# Peano–Baker series and Liouville–Jacobi determinant

**Statement.** Let $A(t)$ be a complex $n\times n$ matrix, piecewise continuous on $[0,T]$, and let $Y$ be continuous with
$$Y'(t)=A(t)\,Y(t),\qquad Y(0)=1,$$
where the differential equation holds away from the jumps of $A$. Then:

1. $Y(t)=1+\int_0^t A(t_1)\,dt_1+\int_0^t\!\int_0^{t_1}A(t_1)A(t_2)\,dt_2\,dt_1+\dots$, with later times on the left. The series converges uniformly, and $\|Y(t)\|\le\exp\int_0^t\|A(s)\|\,ds$.
2. $\det Y(t)=\exp\int_0^t\operatorname{tr}A(s)\,ds$.
3. If $[A(t),A(s)]=0$ for all $t,s$, then $Y(t)=\exp\int_0^tA(s)\,ds$.

**Conventions.** $\|\cdot\|$ is the operator norm belonging to the Euclidean vector norm, so $\|AB\|\le\|A\|\|B\|$ and $\|1\|=1$. An equation $dY/dz=B(z)Y$ with continuous $B$ on a piecewise smooth path $z(t)$ in the complex plane takes the form above with $A(t)=B(z(t))\,z'(t)$.

## Problem 1. Convergence and uniqueness

Put $Y_0=1$, $Y_k(t)=\int_0^tA(s)Y_{k-1}(s)\,ds$ and $a(t)=\int_0^t\|A(s)\|\,ds$. Show that $\sum_kY_k$ is the unique solution, that its norm is at most $e^{a(t)}$, and that stopping after $k=N$ leaves an error of norm at most $\dfrac{a^{N+1}}{(N+1)!}\,e^{a}$.

**Solution.** The claim $\|Y_k\|\le a^k/k!$ is true for $k=0$. If it holds for $k-1$, then
$$\|Y_k(t)\|\le\int_0^t a'(s)\,\frac{a(s)^{k-1}}{(k-1)!}\,ds=\frac{a(t)^k}{k!}.$$
Since $a(t)\le a(T)$, the series has the convergent majorant $\sum_k a(T)^k/k!$ and converges uniformly. Its sum has norm at most $e^{a(t)}$. Termwise integration gives $Y=1+\int_0^tAY\,ds$, which is the initial value problem in integral form.

The difference $D$ of two solutions obeys $D=\int_0^tAD\,ds$. If $\|D\|\le m$ on $[0,T]$, then $k$ iterations give $\|D\|\le m\,a^k/k!$, which tends to 0 as $k\to\infty$. Hence $D=0$.

For the error, $(N+1+j)!\ge(N+1)!\,j!$ gives
$$\sum_{k>N}\frac{a^k}{k!}\le\frac{a^{N+1}}{(N+1)!}\sum_{j\ge0}\frac{a^j}{j!}=\frac{a^{N+1}}{(N+1)!}\,e^a .$$

## Problem 2. The determinant

Show that $w=\det Y$ obeys $w'=(\operatorname{tr}A)\,w$, and deduce part 2 of the statement.

**Solution.** Let $y_i$ be the $i$-th row of $Y$. The differential equation reads $y_i'=\sum_jA_{ij}\,y_j$. The determinant is linear in each row, so $w'$ is the sum over $i$ of determinants in which $y_i$ is replaced by $y_i'$. In the $i$-th of these, each term with $j\ne i$ has two equal rows and vanishes. The term $j=i$ gives $A_{ii}\,w$. Therefore
$$w'=\sum_iA_{ii}\,w=(\operatorname{tr}A)\,w .$$
The continuous function $w\exp(-\int_0^t\operatorname{tr}A\,ds)$ has zero derivative away from the jumps and equals 1 at $t=0$. It is therefore 1 throughout, which proves part 2. In particular, $Y(t)$ is invertible.

## Problem 3. The commuting case and the first correction

Let $B(t)=\int_0^tA(s)\,ds$.

(a) Prove part 3 of the statement.
(b) Without the commutation condition, find the difference between the second-order terms of $Y$ and $e^B$.
(c) Evaluate it for Airy's equation $y''=ty$.

**Solution.** (a) Integrating $[A(t),A(s)]=0$ over $s$ gives $[A(t),B(t)]=0$. Hence
$$(B^k)'=\sum_{j=0}^{k-1}B^jAB^{k-1-j}=kAB^{k-1}.$$
Summing with weights $1/k!$ gives $(e^B)'=Ae^B$. Since $e^{B(0)}=1$, uniqueness gives $Y=e^B$.

(b) Split the square of integration in $B^2$ along its diagonal:
$$\tfrac12B^2=\tfrac12\int_0^t\!\int_0^{t_1}\bigl[A(t_1)A(t_2)+A(t_2)A(t_1)\bigr]dt_2\,dt_1 .$$
Subtraction from $Y_2$ yields
$$Y_2-\tfrac12B^2=\tfrac12\int_0^t\!\int_0^{t_1}[A(t_1),A(t_2)]\,dt_2\,dt_1 .$$

(c) For the column $(y,y')$,
$$A(t)=\begin{pmatrix}0&1\\t&0\end{pmatrix},\qquad [A(t_1),A(t_2)]=\begin{pmatrix}t_2-t_1&0\\0&t_1-t_2\end{pmatrix}.$$
The upper left entry of the difference is $-\tfrac14\int_0^tt_1^2\,dt_1=-t^3/12$. This agrees with the separate expansions $Y_{11}=1+t^3/6+O(t^6)$ and $(e^B)_{11}=\cosh\sqrt{t^3/2}=1+t^3/4+O(t^6)$. Since $\operatorname{tr}A=0$, the determinant is $\det Y=1$.

$t$ runs along the horizontal axis, and the curves show the upper left entries of $Y$ and $e^B$ for Airy's equation. They are nearly equal at small $t$, then $(e^B)_{11}$ rises above $Y_{11}$ and the gap widens.

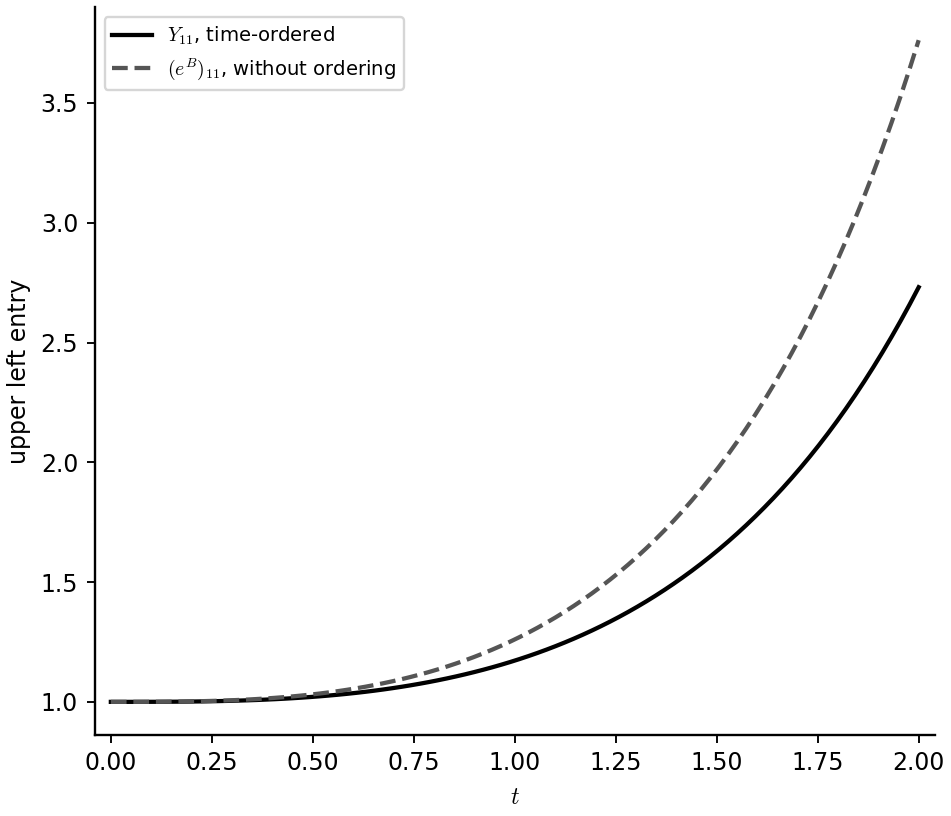

## Problem 4. The Bloch propagator

Take donor-electron spins in a doped semiconductor as a model system, with positive $g$ factor and constant $T_1$, $T_2$ and equilibrium magnetisation $M_0$. The static field points along $z$. A circularly polarised microwave field turns in the $xy$ plane in the sense of the spin precession, and the coordinates turn with it so that it points along $x$. Let $\Delta(t)$ be the Larmor minus the microwave angular frequency, and $\omega_1(t)$ the precession rate about the microwave field. With $r_1=1/T_1$ and $r_2=1/T_2$, the Bloch equations are
$$M'=AM+r_1M_0\,e_z,\qquad A=\begin{pmatrix}-r_2&-\Delta&0\\\Delta&-r_2&-\omega_1\\0&\omega_1&-r_1\end{pmatrix}.$$

(a) Find $\det Y$ and its meaning.
(b) For $r_1\ne r_2$, find when the generators commute at all times.
(c) Give $Y$ for free precession and for a constant resonant pulse.

**Solution.** (a) The trace is $-(2r_2+r_1)$ for every $\Delta(t)$ and $\omega_1(t)$, so
$$\det Y(t)=e^{-(2/T_2+1/T_1)t}.$$
The difference $d$ of two magnetisations obeys $d'=Ad$, because the source term cancels. A region of initial magnetisations is thus mapped by $Y$ plus a common shift, and its volume shrinks by the factor $\det Y$, whatever the fields do.

(b) Mark values at time $s$ by a prime. Multiplication gives
$$[A(t),A(s)]=\begin{pmatrix}0&0&q\\0&0&p\\-q&p&0\end{pmatrix},\quad p=(\omega_1-\omega_1')(r_1-r_2),\quad q=\Delta\omega_1'-\omega_1\Delta'.$$
From $p=0$ it follows that $\omega_1$ is constant, and then $q=\omega_1(\Delta-\Delta')=0$. Hence either $\omega_1=0$ with arbitrary $\Delta(t)$, or both $\omega_1$ and $\Delta$ are constant.

(c) For $\omega_1=0$, part 3 gives
$$d_x+id_y\;\to\;e^{-r_2t+i\theta}(d_x+id_y),\qquad d_z\to e^{-r_1t}d_z,\qquad\theta=\int_0^t\Delta\,ds .$$
For $\Delta=0$ and constant $\omega_1$, $d_x$ decays as $e^{-r_2t}$. Put $\bar r=(r_1+r_2)/2$ and $\delta=(r_2-r_1)/2$. The $(y,z)$ block of $A$ is $-\bar r+K$ with
$$K=\begin{pmatrix}-\delta&-\omega_1\\\omega_1&\delta\end{pmatrix},\qquad K^2=-\nu^2,\qquad\nu=\sqrt{\omega_1^2-\delta^2},$$
for $\omega_1>|\delta|$. Separating even and odd powers in the exponential series gives the block of $Y$:
$$e^{-\bar rt}\Bigl(\cos\nu t+K\,\frac{\sin\nu t}{\nu}\Bigr).$$

## Problem 5. A pulse followed by a detuning ramp

The model spins have assumed times $T_1=$ 1 ms and $T_2=$ 0.2 ms. A resonant pulse lasts $\tau_p=$ 0.01 ms with $\omega_1\tau_p=\pi/2$. Then, with the microwave field off, the detuning rises as $\Delta=\Delta_1t/\tau$ for $\tau=$ 0.1 ms, where $t$ now counts from the end of the pulse and $\Delta_1=$ 15000 rad/s. The sequence is run once from $M=M_0e_z$ and once from $M=-M_0e_z$, and the final magnetisations are subtracted.

Find (a) the difference $d$ in units of $2M_0$, (b) the contraction of volume, and (c) an error bound for the pulse propagator when its Peano–Baker series is stopped after $k=8$.

**Solution.** (a) In these units $d$ starts as $e_z$. The full propagator is the ramp propagator times the pulse propagator, with the pulse on the right. The ramp angle is $\theta=\Delta_1\tau/2=$ 0.750 rad. The second column of the pulse block, followed by free precession, gives
$$d_x+id_y=-i\,S\,e^{i\theta},\qquad S=e^{-\bar r\tau_p-r_2\tau}\,\frac{\omega_1}{\nu}\sin\nu\tau_p,$$
$$d_z=e^{-\bar r\tau_p-r_1\tau}\Bigl(\cos\nu\tau_p+\frac{\delta}{\nu}\sin\nu\tau_p\Bigr).$$
Thus $d_x=S\sin\theta$ and $d_y=-S\cos\theta$. The values are $S=$ 0.589, $d_x=$ 0.401, $d_y=$ −0.431 and $d_z=$ 0.0113. The remaining $d_z$ is positive: with $T_1\ne T_2$, the condition $\omega_1\tau_p=\pi/2$ does not turn the difference fully into the transverse plane.

(b) The generators of the two stages do not commute, yet the determinant needs no more than the total duration:
$$\det Y=e^{-(2/T_2+1/T_1)(\tau_p+\tau)}=\text{ }$$
0.298. Any region of initial magnetisations shrinks to this fraction of its volume.

(c) During the pulse, the relaxation part of $A$ has norm $r_2$, since $r_2>r_1$, and the rotation part has norm $\omega_1$. The triangle inequality gives $a\le(r_2+\omega_1)\tau_p=$ 1.62. By Problem 1, the error in operator norm is at most
$$\frac{a^9}{9!}\,e^a\quad\text{with } a=(r_2+\omega_1)\tau_p,$$
which equals 0.00108.